# Optimum thickness of a circular heat spreader

**Result.** A disc source of radius $a$ with uniform flux sits at the centre of a circular plate of radius $b>a$. The edge is insulated and the back is cooled through a finite coefficient $h>0$. Then the mean source-to-coolant resistance has exactly one minimum as a function of plate thickness, and it lies at a finite nonzero thickness. A one-mode model has an interior minimum in closed form below a threshold in $h$. The full set of modes removes the threshold.

## 1. Premises and conventions

- Steady conduction; isotropic plate of constant conductivity $k$ and thickness $t$.
- Heat $Q$ enters uniformly through the disc $r<a$. The rest of the top face and the edge $r=b$ are insulated.
- The back face loses the flux $h\theta$, where $\theta$ is the temperature above a uniform coolant temperature.
- $R=\bar\theta_{\rm source}/Q$, with $\bar\theta_{\rm source}$ the area mean over the disc.
- $k$, $h$, $a$, $b$ stay fixed while $t$ varies. The value at $t=0$ is the limit $t\to0^+$.

Dimensionless quantities:

$$
\varepsilon=\frac ab,\qquad s=\frac tb,\qquad B=\frac{hb}{k},\qquad F=\pi k b\,R .
$$

## 2. Radial modes

The insulated edge selects the constant and the functions $J_0(\delta_n r/b)$, where $\delta_n$ is the $n$-th positive zero of $J_1$. Write the flux entering the top as $Q\,p(r)/(\pi b^2)$. Then $p=1/\varepsilon^2$ on the disc, $p=0$ outside, and

$$
p=1+\sum_{n\ge1}c_nJ_0(\delta_n r/b),\qquad
c_n=\frac{2J_1(\varepsilon\delta_n)}{\varepsilon\delta_nJ_0^2(\delta_n)} .
$$

The coefficient follows from two integrals:

$$
\int_0^\varepsilon xJ_0(\delta_nx)\,dx=\frac{\varepsilon J_1(\varepsilon\delta_n)}{\delta_n},\qquad
\int_0^1xJ_0^2(\delta_nx)\,dx=\frac{J_0^2(\delta_n)}{2}.
$$

Since the flux is uniform on the disc, the disc mean of $\theta$ equals the plate mean of $p\,\theta$. Each mode therefore enters $R$ with the weight

$$
w_n=c_n^2J_0^2(\delta_n)=\frac{4J_1^2(\varepsilon\delta_n)}{\varepsilon^2\delta_n^2J_0^2(\delta_n)} .
$$

Parseval's theorem for the square-integrable function $p$ gives

$$
1+\sum_{n\ge1}w_n=\frac1{\varepsilon^2}.
$$

## 3. Depth dependence

Let $\zeta$ be the height above the back face and $\beta_n=B/\delta_n$. In mode $n$ the heat equation and the cooling condition $k\,\partial_\zeta\theta=h\theta$ at $\zeta=0$ give

$$
\theta\propto\cosh\frac{\delta_n\zeta}{b}+\beta_n\sinh\frac{\delta_n\zeta}{b}.
$$

The ratio of temperature to entering flux at the top is $b\,z_n/(k\delta_n)$, with

$$
z_n(s)=\frac{1+\beta_n\tanh\delta_ns}{\tanh\delta_ns+\beta_n}.
$$

The constant mode is a series path with ratio $1/h+t/k$. Adding all modes,

$$
F(s)=\frac1B+s+\sum_{n\ge1}\frac{w_n}{\delta_n}z_n(s).
$$

Differentiation for $s>0$ gives

$$
F'(s)=1+\sum_{n\ge1}\frac{w_n(\beta_n^2-1)}{D_n(s)},\qquad
D_n=(\sinh\delta_ns+\beta_n\cosh\delta_ns)^2 .
$$

The "1" is the cost of a longer path. Modes with $\beta_n<1$ lower $F$ as the plate thickens; modes with $\beta_n>1$ raise it.

## 4. Smallest model: one mode

Keep the constant and $n=1$, both in the flux and in the weighting of the temperature. Drop the index: $\delta=\delta_1$, $w=w_1$, $\beta=B/\delta$. Since $0<\varepsilon\delta<\delta$, $J_1(\varepsilon\delta)>0$ and so $w>0$.

**Case $\beta<1$.** Set $v=\delta s+\operatorname{artanh}\beta$. The addition theorem for tanh gives $z_1=\coth v$, hence

$$
F_1(s)=\frac1B+s+\frac w\delta\coth v,\qquad
F_1'(s)=1-\frac{w}{\sinh^2v}.
$$

$F_1'$ increases strictly with $s$. Its zero is at $\sinh v=\sqrt w$:

$$
\boxed{\;t_1^*=\frac b\delta\left[\operatorname{arsinh}\sqrt w-\operatorname{artanh}\frac{hb}{k\delta}\right]\;}
$$

This is positive exactly when $\tanh(\operatorname{arsinh}\sqrt w)>\beta$, that is, when

$$
B<B_1=\delta\sqrt{\frac{w}{1+w}} .
$$

At the zero $\coth v=\sqrt{(1+w)/w}$, so the minimum value is

$$
F_{1,\min}=\frac1B+\frac1\delta\left[\operatorname{arsinh}\sqrt w-\operatorname{artanh}\beta+\sqrt{w(1+w)}\right].
$$

**Case $\beta\ge1$.** Now $F_1'=1+w(\beta^2-1)/D_1>0$, and the minimum is at $t=0$.

The one-mode model thus has an interior optimum if and only if $B<B_1$. Where it exists, $t_1^*$ falls as $h$ rises and grows as $k$ rises, because artanh is increasing.

## 5. Numbers for a model diamond spreader

The plate has $b=$ 4 mm and the source $a=$ 1 mm. The conductivity is an assumed $k=$ 1500 W/(m K). The water-cooled plate is represented by an assumed effective coefficient $h=$ 5 × 10⁴ W/(m² K). All results below belong to this model.

| quantity | value |
|---|---|
| $\delta_1$ | 3.83 |
| $w_1$ | 4.88 |
| $B$ | 0.133 |
| $\beta_1$ | 0.0348 |
| $B_1$ | 3.49 |

Since $B<B_1$, the one-mode model has an interior optimum, at $t_1^*=$ 1.56 mm with $R=$ 0.493 K/W.

With all modes the optimum solves

$$
1=\sum_{n\ge1}\frac{w_n(1-\beta_n^2)}{D_n(s)} ,
$$

which gives $t^*=$ 1.60 mm and $R=$ 0.548 K/W. The one-mode thickness is 2.2 percent smaller.

How much does a plate that is thinner or thicker than the optimum cost in resistance? The plot shows $R$ against $t$ for both models, with $a=$ 1 mm, $b=$ 4 mm, $k=$ 1500 W/(m K) and $h=$ 5 × 10⁴ W/(m² K) held fixed. Both curves fall steeply on the thin side and rise only slowly beyond the minimum, and the one-mode curve stays below the full one while its minimum lies at nearly the same thickness.

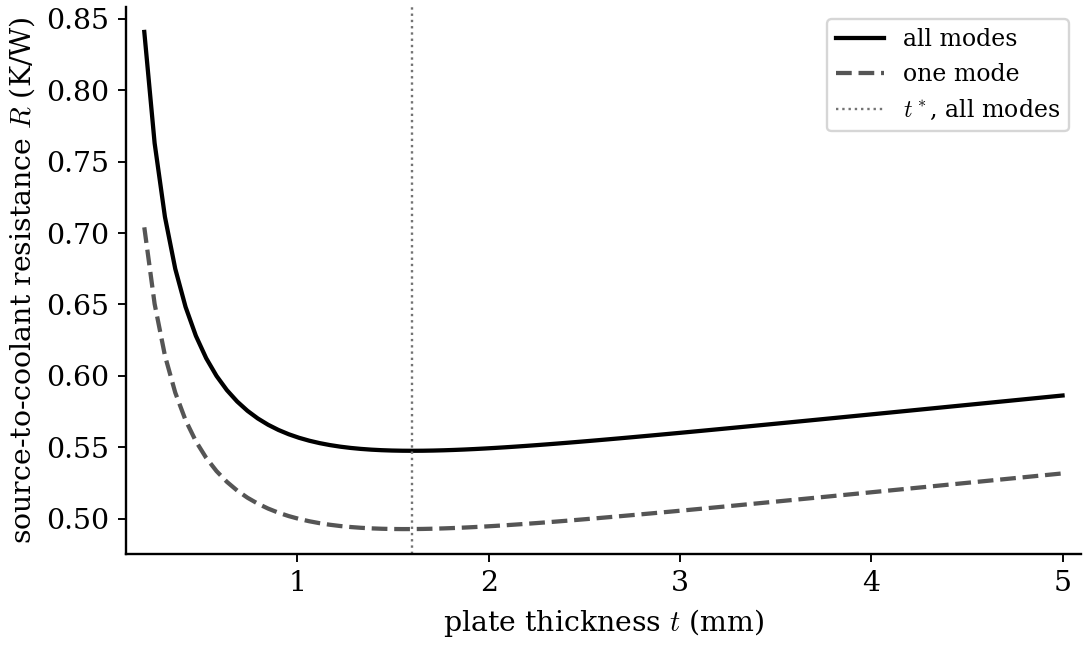

| $t$ (mm) | one-mode $R$ (K/W) | full $R$ (K/W) |
|---|---|---|
| 0 | 2.34 | 6.37 |
| 0.2 | 0.704 | 0.841 |
| 1.56 | 0.493 | 0.548 |
| 1.60 | 0.493 | 0.548 |
| 5 | 0.532 | 0.586 |

Two differences have a definite sign here:

- **Resistance.** Every omitted term $w_nz_n/\delta_n$ is non-negative, so the one-mode $R$ is a lower bound at each thickness.
- **Thickness.** With $\beta_1<1$ every mode has $\beta_n<1$. The omitted modes make $F'$ negative at $t_1^*$, so the full optimum is thicker.

The projected flux is $1+c_1J_0(\delta_1r/b)$. At the rim it equals −1.21 times the plate-average flux, a negative value. The one-mode model is thus a spectral truncation of the disc source and not a positive source of another shape.

## 6. General statement: proof

**Step 1: $F$ is continuous at $s=0$.** Each $z_n/\delta_n$ lies between $1/B$ and $1/\delta_n$, and $\sum w_n$ converges. The series for $F$ therefore converges uniformly on $s\ge0$. At $s=0$ every $z_n/\delta_n$ equals $1/B$, so

$$
F(0)=\frac1{B\varepsilon^2},\qquad R(0)=\frac1{\pi a^2h}.
$$

**Step 2: $\sum w_n\delta_n^2$ diverges.** From the definition,

$$
w_n\delta_n^2=\frac{4}{\varepsilon^2}\,\frac{J_1^2(\varepsilon\delta_n)}{J_0^2(\delta_n)} .
$$

The large-argument forms of the Bessel functions give, for $n\to\infty$,

$$
\frac{J_1^2(\varepsilon\delta_n)}{J_0^2(\delta_n)}-\frac1\varepsilon\cos^2\!\left(\varepsilon\delta_n-\frac{3\pi}4\right)\to0 .
$$

Successive phases differ by an amount that tends to $\pi\varepsilon$. For any $x$ and $y$,

$$
\cos^2x+\cos^2y=1+\cos(x+y)\cos(x-y)\ge1-|\cos(x-y)| .
$$

With $0<\varepsilon<1$ the bound $1-|\cos\pi\varepsilon|$ is positive. The sum of two neighbouring terms therefore stays above a positive constant for large $n$, and the series diverges.

**Step 3: $F'\to-\infty$ as $s\to0^+$.** Choose $N$ so large that $\beta_n<1$ for all $n>N$. This is possible because $\beta_n=B/\delta_n\to0$. The terms beyond $N$ are non-positive, hence

$$
F'(s)\le1+\sum_{n\le N}\frac{w_n(\beta_n^2-1)}{D_n(s)}
\;\xrightarrow[s\to0^+]{}\;
1+\sum_{n\le N}w_n-\frac1{B^2}\sum_{n\le N}w_n\delta_n^2 .
$$

The first sum is bounded by Parseval's theorem, and the last grows without bound with $N$. For every finite $B$ the right side can be made as negative as desired.

**Step 4: $F'\to1$ as $s\to\infty$.** All $D_n$ grow exponentially with $s$. With Step 3 and the continuity of $F'$ for $s>0$, $F'$ has a zero at finite $s>0$.

**Step 5: the zero is unique.** The logarithmic rate of $D_n$ is

$$
\frac{d\ln D_n}{ds}=2\delta_nz_n .
$$

- If $\beta_n<1$, then $z_n>1$ and $\delta_n>B$, so the rate exceeds $2B$.
- If $\beta_n>1$, then $z_n<1$ and $\delta_n<B$, so the rate is below $2B$.
- If $\beta_n=1$, the mode does not contribute to $F'$.

Multiply $F'$ by $e^{2Bs}$. The term from "1" increases. Positive mode terms increase, because they decay more slowly than $e^{-2Bs}$ before multiplication. Negative mode terms shrink in magnitude. Hence $e^{2Bs}F'(s)$ increases strictly and has one zero.

$F$ falls before this zero and rises after it. Together with the continuity at $s=0$, this makes the zero the global minimum. $\blacksquare$

## 7. Few modes against all modes

Step 5 also holds for a model with the first $N$ modes. That model has an interior optimum if and only if its slope at $s=0$ is negative:

$$
B<B_N=\sqrt{\frac{\sum_{n\le N}w_n\delta_n^2}{1+\sum_{n\le N}w_n}} .
$$

For $N=1$ this is the threshold of Section 4. By Step 2, $B_N\to\infty$. For each finite $h$ some finite number of modes is enough to show an interior optimum.

Thresholds for the model spreader, with $h_N=kB_N/b$:

| $N$ | $B_N$ | $h_N$ (W/(m² K)) |
|---|---|---|
| 1 | 3.49 | 1.31 × 10⁶ |
| 4 | 6.75 | 2.53 × 10⁶ |
| 16 | 11.9 | 4.47 × 10⁶ |
| 64 | 22.9 | 8.61 × 10⁶ |

**A case above the first threshold.** Take the same plate with an assumed $h=$ 2.5 × 10⁶ W/(m² K), so $B=$ 6.67. This exceeds $B_1$, and the one-mode minimum sits at $t=0$. It lies below $B_{16}$, and the 16-mode model has an interior optimum. The full solution has its minimum at $t^*=$ 0.0984 mm, where $R$ is 11 percent below $R(0)$.

The absence of any threshold in the full model comes from the sharp edge of the source. A jump in flux makes $\sum w_n\delta_n^2$ diverge, and in a thin plate the short-wavelength modes supply an unbounded initial gain. A finite set of smooth modes supplies a finite gain, which strong cooling can cancel.

## 8. Problems

**1.** Set $a=b$. Where is the minimum?

*Answer.* $J_1(\varepsilon\delta_n)=J_1(\delta_n)=0$, so all $w_n$ vanish and $F=1/B+s$. The minimum is at $t=0$. The premise $a<b$ is needed.

**2.** Find the one-mode optimum for $a/b\to0$ followed by $h\to0$.

*Answer.* $J_1(x)/x\to1/2$ gives $w\to1/J_0^2(\delta_1)$, and $\operatorname{artanh}\beta\to0$. Hence

$$
\frac{t_1^*}{b}\to\frac1{\delta_1}\operatorname{arsinh}\frac1{|J_0(\delta_1)|},
$$

which is 0.428.

**3.** Find the curvature of $F_1$ at its interior minimum.

*Answer.* $F_1''=2w\delta\coth v/\sinh^2v$. With $\sinh v=\sqrt w$,

$$
F_1''(s_1^*)=2\delta\sqrt{\frac{1+w}{w}},\qquad s_1^*=\frac{t_1^*}b .
$$

For the model spreader of Section 5 this is 8.41. To second order in the thickness error $\Delta t$, the added resistance is

$$
\Delta R=\frac{\delta}{\pi kb^3}\sqrt{\frac{1+w}{w}}\,(\Delta t)^2 .
$$